\section*{Bracketing a level with a mean and a variance}

Let $H$ be a self-adjoint Hamiltonian and $\psi$ a normalised trial state in its domain, so that $H\psi$ has a finite norm. The mean energy and the energy variance are
\begin{equation}
\eta=\langle\psi|H|\psi\rangle,\qquad
\sigma^2=\|(H-\eta)\psi\|^2=\|H\psi\|^2-\eta^2 .
\label{eq:moments}
\end{equation}
The variance is the squared norm of the residual that $\psi$ leaves in the Schr\"odinger equation. It vanishes precisely when $\psi$ is an eigenstate.

Choose two energies $a<\eta<b$ that satisfy the gap condition
\begin{equation}
\sigma^2<(\eta-a)(b-\eta),
\label{eq:gap}
\end{equation}
and suppose that the open interval $(a,b)$ contains at most one point of the spectrum of $H$. Kato's theorem states that the interval then does contain such a point, that this point is an eigenvalue $E_n$, and that
\begin{equation}
L\equiv\eta-\frac{\sigma^2}{b-\eta}\;\le\;E_n\;\le\;\eta+\frac{\sigma^2}{\eta-a}\equiv U .
\label{eq:kato}
\end{equation}
The level may be degenerate, and the end points $a$ and $b$ may belong to the spectrum. Dividing \eqref{eq:gap} by $b-\eta$ or by $\eta-a$ shows that the gap condition is equivalent to $L>a$ and also to $U<b$. It therefore says that the bracket $[L,U]$ lies inside the interval we started from.

For the ground state, let $E_0$ be the lowest point of the spectrum, isolated from the rest, and let $E_1$ be the lowest point of the rest. If $\eta<b\le E_1$, every sufficiently low $a$ meets the premises, and the limit $a\to-\infty$ gives
\begin{equation}
\eta-\frac{\sigma^2}{b-\eta}\;\le\;E_0\;\le\;\eta ,
\qquad \eta<b\le E_1 .
\label{eq:temple}
\end{equation}
The left inequality is Temple's lower bound, and the right one is the Rayleigh--Ritz upper bound.

\section*{First derivation: the energy distribution of the trial state}

This route keeps $H$ fixed and resolves $\psi$ into energy components.

\subsection*{Two moments fix the average of a parabola}

By the spectral theorem, $\psi$ defines a probability distribution $\rho$ on the energy axis, with no weight outside the spectrum. For a discrete spectrum, $\rho$ gives each level the squared norm of the projection of $\psi$ on its eigenspace, and the integrals below are sums. In general
\begin{equation}
\int d\rho=1,\qquad \int\lambda\,d\rho=\eta,\qquad
\int(\lambda-\eta)^2\,d\rho=\sigma^2 .
\label{eq:rho}
\end{equation}
Take any two real numbers $\alpha$ and $\beta$, and write $\lambda-\alpha=(\lambda-\eta)+(\eta-\alpha)$, and likewise for $\beta$. In the product of the two factors, the terms linear in $\lambda-\eta$ average to zero, which leaves
\begin{equation}
\int(\lambda-\alpha)(\lambda-\beta)\,d\rho
=\sigma^2+(\eta-\alpha)(\eta-\beta).
\label{eq:parabola}
\end{equation}
For $\alpha<\beta$ the parabola in the integrand is negative between its roots and non-negative elsewhere. If $(\alpha,\beta)$ is free of spectrum, the negative part carries no weight, and so
\begin{equation}
\sigma^2+(\eta-\alpha)(\eta-\beta)\ge0 .
\label{eq:positive}
\end{equation}
Three choices of the roots now prove the theorem.

\subsection*{The level exists}

Suppose that $(a,b)$ contained no spectrum. Then \eqref{eq:positive} with $\alpha=a$ and $\beta=b$ would give $\sigma^2\ge(\eta-a)(b-\eta)$, contrary to the gap condition. The interval thus contains a point of the spectrum, and by premise no second one. An isolated point of the spectrum of a self-adjoint operator is an eigenvalue; call it $E_n$.

\subsection*{The two bounds}

The interval $(E_n,b)$ is free of spectrum. With $\alpha=E_n$ and $\beta=b$,
\begin{equation}
0\le\int(\lambda-E_n)(\lambda-b)\,d\rho
=\sigma^2+(E_n-\eta)(b-\eta)=(b-\eta)(E_n-L).
\label{eq:lower}
\end{equation}
Since $b-\eta>0$, it follows that $E_n\ge L$. The interval $(a,E_n)$ is also free of spectrum. With $\alpha=a$ and $\beta=E_n$,
\begin{equation}
0\le\int(\lambda-a)(\lambda-E_n)\,d\rho
=\sigma^2+(\eta-a)(\eta-E_n)=(\eta-a)(U-E_n).
\label{eq:upper}
\end{equation}
Since $\eta-a>0$, it follows that $E_n\le U$, which completes \eqref{eq:kato}.

For the ground state, $\rho$ has no weight below $E_0$, so its mean obeys $E_0\le\eta$. The interval $(E_0,b)$ is free of spectrum when $b\le E_1$, and \eqref{eq:lower} with $n=0$ gives the other half of \eqref{eq:temple}.

\subsection*{How tight the bracket is}

The integral in \eqref{eq:lower} vanishes precisely when all the weight sits at $E_n$ and $b$, and then $L=E_n$. In the same way $U=E_n$ when all the weight sits at $a$ and $E_n$. Both bounds can therefore be attained.

To relate the width to the error of the trial state, write $\psi=\phi_n\cos\theta+\chi\sin\theta$. Here $\phi_n$ is a normalised eigenstate with energy $E_n$, and $\chi$ is a normalised state orthogonal to it in the domain of $H$. Equation \eqref{eq:parabola} with $\alpha=\beta=E_n$ gives
\begin{equation}
\sigma^2\le\|(H-E_n)\psi\|^2=\sin^2\theta\,\|(H-E_n)\chi\|^2 .
\label{eq:order}
\end{equation}
The width $U-L$ equals $\sigma^2[1/(b-\eta)+1/(\eta-a)]$. For fixed $\chi$, $a$ and $b$, it is thus of second order in the admixture $\theta$.

\section*{Second derivation: a perturbation that makes the trial state an eigenstate}

This route keeps $\psi$ whole and changes the Hamiltonian. We construct a perturbation under which $\psi$ becomes an eigenstate, and then limit how far the levels can move when that perturbation is removed.

Assume that $H$ is bounded below and that $b\le\Sigma$. Here $\Sigma$ is the bottom of the essential spectrum, which consists of continua, accumulation points of levels and infinitely degenerate levels. If there are none, $\Sigma=+\infty$.

\subsection*{Constructing the perturbation}

Pick a target energy $t\ne\eta$ below $b$ and form the vector $u=(H-t)\psi$. It is the sum of the orthogonal vectors $(H-\eta)\psi$ and $(\eta-t)\psi$, so
\begin{equation}
\langle u|\psi\rangle=\eta-t,\qquad \|u\|^2=\sigma^2+(t-\eta)^2 .
\label{eq:u}
\end{equation}
Define the bounded self-adjoint operator of rank one
\begin{equation}
V_t=\frac{|u\rangle\langle u|}{t-\eta}.
\label{eq:V}
\end{equation}
By \eqref{eq:u}, $V_t\psi=-u$, and therefore
\begin{equation}
(H+V_t)\psi=H\psi-(H-t)\psi=t\psi .
\label{eq:eigen}
\end{equation}
The perturbed Hamiltonian has the eigenvalue $t$. The perturbation itself gives zero on every vector orthogonal to $u$, and on $u$ it has the eigenvalue
\begin{equation}
v_t=\frac{\|u\|^2}{t-\eta}=t-T(t),\qquad
T(t)\equiv\eta-\frac{\sigma^2}{t-\eta}.
\label{eq:v}
\end{equation}
Every expectation value of $V_t$ in a normalised state lies between $0$ and $v_t$. The perturbation is repulsive for $t>\eta$ and attractive for $t<\eta$.

\subsection*{Limiting the level shifts}

For $k=0,1,2,\dots$ define
\begin{equation}
m_k(H)=\inf_{\dim W=k+1}\;\max_{\phi\in W,\ \|\phi\|=1}\langle\phi|H|\phi\rangle ,
\label{eq:minmax}
\end{equation}
where $W$ runs over subspaces of the domain of $H$. The min--max theorem states that the $m_k$ below $\Sigma$ are the eigenvalues below $\Sigma$, in ascending order and repeated according to degeneracy.

Adding $V_t$ changes each expectation value in \eqref{eq:minmax} by an amount between $0$ and $v_t$. The same limits then hold for the maximum and for the infimum, so $m_k(H+V_t)-m_k(H)$ lies between $0$ and $v_t$ for every $k$.

By Weyl's theorem, a perturbation of finite rank leaves the essential spectrum unchanged. The eigenvalue $t<\Sigma$ of \eqref{eq:eigen} is therefore equal to $m_k(H+V_t)$ for some $k$. For that $k$, the number $m_k(H)$ lies between $t$ and $t-v_t=T(t)$:
\begin{equation}
\begin{aligned}
T(t)\le m_k(H)\le t &\qquad\text{for } t>\eta,\\
t\le m_k(H)\le T(t) &\qquad\text{for } t<\eta .
\end{aligned}
\label{eq:trap}
\end{equation}
Whenever such an interval lies below $\Sigma$, it contains an eigenvalue of $H$.

\subsection*{Moving the target to the ends of the interval}

From \eqref{eq:v}, $T(b)=L$ and $T(a)=U$. The gap condition thus reads $T(b)>a$, or equivalently $T(a)<b$.

Take $t$ just below $b$. By continuity $T(t)>a$, so $[T(t),t]$ lies inside $(a,b)$ and contains an eigenvalue. This proves that the level exists. As $(a,b)$ holds no second point of the spectrum, it is the same level $E_n$ for all such $t$. Hence $E_n\ge T(t)$, and letting $t$ rise to $b$ gives $E_n\ge L$.

Now take $t$ just above $a$. By continuity $T(t)<b$, so $[t,T(t)]$ lies inside $(a,b)$, and the eigenvalue it contains is again $E_n$. Hence $E_n\le T(t)$, and letting $t$ fall to $a$ gives $E_n\le U$. This is \eqref{eq:kato}.

For the ground state take $\eta<t<b\le E_1$. The eigenvalue in the first line of \eqref{eq:trap} lies below $E_1$, so it is $E_0$, and letting $t$ rise to $b$ gives Temple's bound. The inequality $E_0\le\eta$ is \eqref{eq:minmax} with $k=0$ and $W$ spanned by $\psi$.

\section*{What each route assumes}

Both routes need a self-adjoint $H$, a trial state with $H\psi$ of finite norm, the gap condition, and the premise that $(a,b)$ holds at most one point of the spectrum. Neither applies $H$ twice to $\psi$, and neither needs the level to be non-degenerate. If $\psi$ belongs to one symmetry class of $H$, both arguments can be carried out within that class. Levels of other classes may then lie anywhere.

The first route rests on the spectral theorem and on the positivity of the weights. It places no condition on the spectrum outside $(a,b)$. It therefore covers a defect level in the band gap of a one-electron crystal Hamiltonian, with a valence continuum below and a conduction continuum above.

The second route rests on the min--max theorem and on Weyl's theorem. Because it counts levels from the bottom, it needs $H$ to be bounded below and $b\le\Sigma$, and so it does not cover a level above a continuum. For Temple's bound with a finitely degenerate ground level, these extra premises follow from $b\le E_1\le\Sigma$. This route also identifies $b-L$ and $U-a$ as the norms of the perturbations \eqref{eq:V} that make $\psi$ an eigenstate at $b$ and at $a$.

Neither route supplies $a$ or $b$, and the direction of the inequality $b\le E_1$ matters. Take a mixture of the two lowest eigenstates, $\psi=\phi_0\cos\theta+\phi_1\sin\theta$ with $0<\theta<\pi/2$, and put $\Delta=E_1-E_0$. Then
\begin{equation}
\eta=E_0+\Delta\sin^2\theta,\qquad
\sigma^2=\Delta^2\sin^2\theta\cos^2\theta ,
\label{eq:two}
\end{equation}
and $b=E_1$ gives $L=E_0$. Since $L$ increases with $b$, any $b>E_1$ gives a false bound, $L>E_0$. A Rayleigh--Ritz estimate of $E_1$ lies at or above $E_1$, so it does not establish the premise. A lower bound on $E_1$ is required.

\section*{An interior level: three coupled wells}

Consider a model of three quantum wells in a row, with one orthonormal state per well and the middle state as the zero of energy:
\begin{equation}
H=\begin{pmatrix}-\Delta_1&\tau_1&0\\ \tau_1&0&\tau_2\\ 0&\tau_2&\Delta_2\end{pmatrix}.
\label{eq:wells}
\end{equation}
The assumed offsets are $\Delta_1=20$~meV and $\Delta_2=30$~meV, and the assumed couplings are $\tau_1=4$~meV and $\tau_2=3$~meV. The Gershgorin intervals $-\Delta_1\pm\tau_1$, $\pm(\tau_1+\tau_2)$ and $\Delta_2\pm\tau_2$ are disjoint, so by Gershgorin's theorem each holds one eigenvalue. The choice $a=-\Delta_1+\tau_1=-16$~meV and $b=\Delta_2-\tau_2=27$~meV thus isolates the middle level $E_1$.

With the middle-well state as $\psi$, we have $\eta=0$ and $\sigma^2=\tau_1^2+\tau_2^2$, and the gap condition holds. Equation \eqref{eq:kato} gives
\begin{equation}
-0.926\ \text{meV}\le E_1\le 1.56\ \text{meV}.
\label{eq:wellbounds}
\end{equation}
Diagonalising \eqref{eq:wells} gives $E_1=0.477$~meV. This lies inside the bracket and above $\eta$, so for an excited level the mean energy need not be an upper bound.

\section*{A ground state: the ionised donor pair and H$_2^+$}

\subsection*{Model and units}

Let one electron be bound to two fixed, singly charged donors A and B in a model semiconductor. The band is isotropic and parabolic, with an assumed effective mass $m^*=0.3\,m_e$, and the assumed relative permittivity is $\varepsilon_r=12$. With the Bohr radius $a_0$ and the hartree $E_h$, the units of length and energy are
\begin{equation}
\ell=\frac{\varepsilon_r m_e}{m^*}\,a_0=2.12\ \text{nm},\qquad
E^*=\frac{m^*}{m_e\varepsilon_r^2}\,E_h=56.7\ \text{meV}.
\label{eq:units}
\end{equation}
In these units, with $r_A$ and $r_B$ the distances from the electron to the donors,
\begin{equation}
H=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.
\label{eq:H}
\end{equation}
Energies are measured from the band edge, and the constant repulsion between the donors is left out. The separation is $R=2$, or 4.23 nm. For $m^*=m_e$ and $\varepsilon_r=1$, the same operator is the electronic Hamiltonian of H$_2^+$ with its nuclei fixed 2 bohr apart.

By the Perron--Frobenius theorem for Schr\"odinger operators, the ground state is non-degenerate and positive. It is therefore even under inversion through the midpoint. We work among even states, and $E_1$ now denotes the second even level.

\subsection*{A proven value of $b$}

Write $H=\tfrac12(h_A+h_B)$ with $h_A=-\tfrac12\nabla^2-2/r_A$, and likewise for B. Each part is a hydrogen-like Hamiltonian of charge 2, with levels $-2/j^2$ for $j=1,2,\dots$ and a continuum starting at zero. Its normalised ground state, $g_A$ or $g_B$, has energy $-2$, and the rest of its spectrum lies at or above $-\tfrac12$. For any normalised $\phi$ in the domain of $H$, therefore,
\begin{equation}
\langle\phi|H|\phi\rangle\ge-\tfrac12
-\tfrac34\left(|\langle g_A|\phi\rangle|^2+|\langle g_B|\phi\rangle|^2\right).
\label{eq:compare}
\end{equation}
For an even $\phi$ the two overlaps are equal. Every two-dimensional space of even states then contains a normalised vector for which both vanish, and its mean energy is at least $-\tfrac12$. By \eqref{eq:minmax}, $m_1\ge-\tfrac12$ among even states, so we may take $b=-\tfrac12$.

\subsection*{Mean and variance of the scaled LCAO function}

The trial state is a linear combination of atomic orbitals (LCAO) with an adjustable exponent $\zeta$:
\begin{equation}
\psi=\frac{A+B}{\sqrt{2(1+S)}},\qquad
A=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_A},\qquad
B=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_B},
\label{eq:lcao}
\end{equation}
where $S=\langle A|B\rangle$. Put $c=\zeta-1$ and $p=\zeta R$. From $\nabla^2e^{-\zeta r}=(\zeta^2-2\zeta/r)e^{-\zeta r}$,
\begin{equation}
\left(H+\tfrac12\zeta^2\right)(A+B)
=\left(\frac c{r_A}-\frac1{r_B}\right)A+\left(\frac c{r_B}-\frac1{r_A}\right)B .
\label{eq:action}
\end{equation}
A $1/r$ singularity is square integrable in three dimensions, so the variance is finite.

Integrals containing $A^2$ are done with $x=\zeta r_A$ and the radial weight $4x^2e^{-2x}dx$. The angular averages of $1/(\zeta r_B)$ and $1/(\zeta r_B)^2$ are $1/\max(x,p)$ and $(2xp)^{-1}\ln|(x+p)/(x-p)|$. Integrals containing $AB$ are done with $\xi=(r_A+r_B)/R\ge1$ and $\nu=(r_A-r_B)/R\in[-1,1]$, where the weight is $\tfrac14p^3e^{-p\xi}(\xi^2-\nu^2)\,d\xi\,d\nu$. The results are $\langle A|r_A^{-1}|A\rangle=\zeta$, $\langle A|r_A^{-2}|A\rangle=2\zeta^2$ and
\begin{equation}
\begin{aligned}
S&=(1+p+p^2/3)\,e^{-p},\\
J&=\zeta^{-1}\langle A|r_B^{-1}|A\rangle=[1-(1+p)e^{-2p}]/p,\\
K&=\zeta^{-1}\langle A|r_A^{-1}|B\rangle=(1+p)\,e^{-p},\\
P&=\zeta^{-2}\langle A|(r_Ar_B)^{-1}|A\rangle=(1-e^{-2p})/p,\\
X&=\zeta^{-2}\langle A|(r_Ar_B)^{-1}|B\rangle=2e^{-p},\\
Q&=\zeta^{-2}\langle A|r_B^{-2}|A\rangle\\
&=\frac{(1+2p)e^{-2p}\,\mathrm{Ei}(2p)+(1-2p)e^{2p}\,\Gamma(0,2p)}{2p},\\
Y&=\zeta^{-2}\langle A|r_A^{-2}|B\rangle\\
&=\frac2p\left[(1+p)e^{-p}(\gamma+\ln2p)+(1-p)e^{p}\,\Gamma(0,2p)\right]-2e^{-p}.
\end{aligned}
\label{eq:integrals}
\end{equation}
Here $\gamma$ is Euler's constant, $\Gamma(0,x)=\int_x^\infty e^{-y}\,dy/y$, and $\mathrm{Ei}(x)$ is the principal value of $\int_{-\infty}^x e^{y}\,dy/y$.

Projecting \eqref{eq:action} on $A+B$ gives the first moment $M_1$ of $H+\tfrac12\zeta^2$, and taking its squared norm gives the second moment $M_2$. After division by $2(1+S)$,
\begin{equation}
\begin{aligned}
M_1&=\zeta\,\frac{c+(c-1)K-J}{1+S},\\
M_2&=\zeta^2\,\frac{2c^2-2cP+Q+(c^2+1)X-2cY}{1+S}.
\end{aligned}
\label{eq:M}
\end{equation}
A constant shift of $H$ leaves the variance unchanged, so
\begin{equation}
\eta=M_1-\tfrac12\zeta^2,\qquad \sigma^2=M_2-M_1^2,\qquad
L=\eta-\frac{\sigma^2}{-\tfrac12-\eta}.
\label{eq:final}
\end{equation}

\subsection*{The bracket}

The table evaluates \eqref{eq:final} for three exponents, with $\eta$ and $L$ in units of $E^*$ and $\sigma^2$ in units of $E^{*2}$. In each row $\eta<b$, as Temple's bound requires. Values are rounded to the digits shown.

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice of exponent & $\zeta$ & $\eta$ & $\sigma^2$ & $L$\\
\hline
Unscaled & $1$ & $-1.0538$ & $0.0497$ & $-1.1435$\\
Highest $L$ & $1.120$ & $-1.0784$ & $0.0254$ & $-1.1222$\\
Lowest $\eta$ & $1.239$ & $-1.0865$ & $0.0402$ & $-1.1551$\\
\hline
\end{tabular}
\end{center}

The exponent that minimises $\eta$ gives the weakest lower bound of the three. Reducing it to $1.120$ raises the mean energy, lowers the variance and raises $L$. Every row bounds the same eigenvalue, so the two sides may be taken from different rows:
\begin{equation}
-1.1222\le E_0/E^*\le -1.0865.
\label{eq:bracket}
\end{equation}
The width of this bracket is 3.3 percent of the magnitude of its upper end. For H$_2^+$ with fixed nuclei, $E^*$ is the hartree, and the electronic energy lies between $-30.54$ and $-29.57$~eV. For the model donor pair, the energy $-E_0$ needed to lift the electron to the band edge lies between 61.6 and 63.6 meV.

The lower bound $L$ peaks at $\zeta=1.120$ and is already falling where the mean energy $\eta$ reaches its shallower minimum, at $\zeta=1.239$. The figure shows both bounds from \eqref{eq:final} against the exponent, for $R=2$ and $b=-\tfrac12$. The level $E_0$ lies between the two curves at every $\zeta$, and hence between the horizontal lines through their extrema, which mark the bracket \eqref{eq:bracket}.

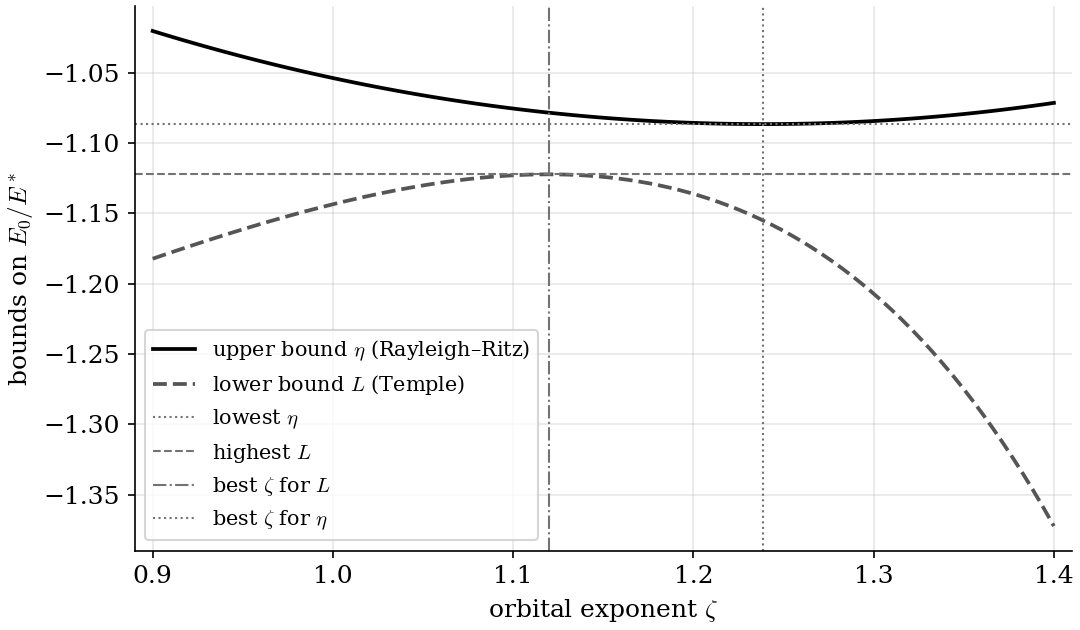

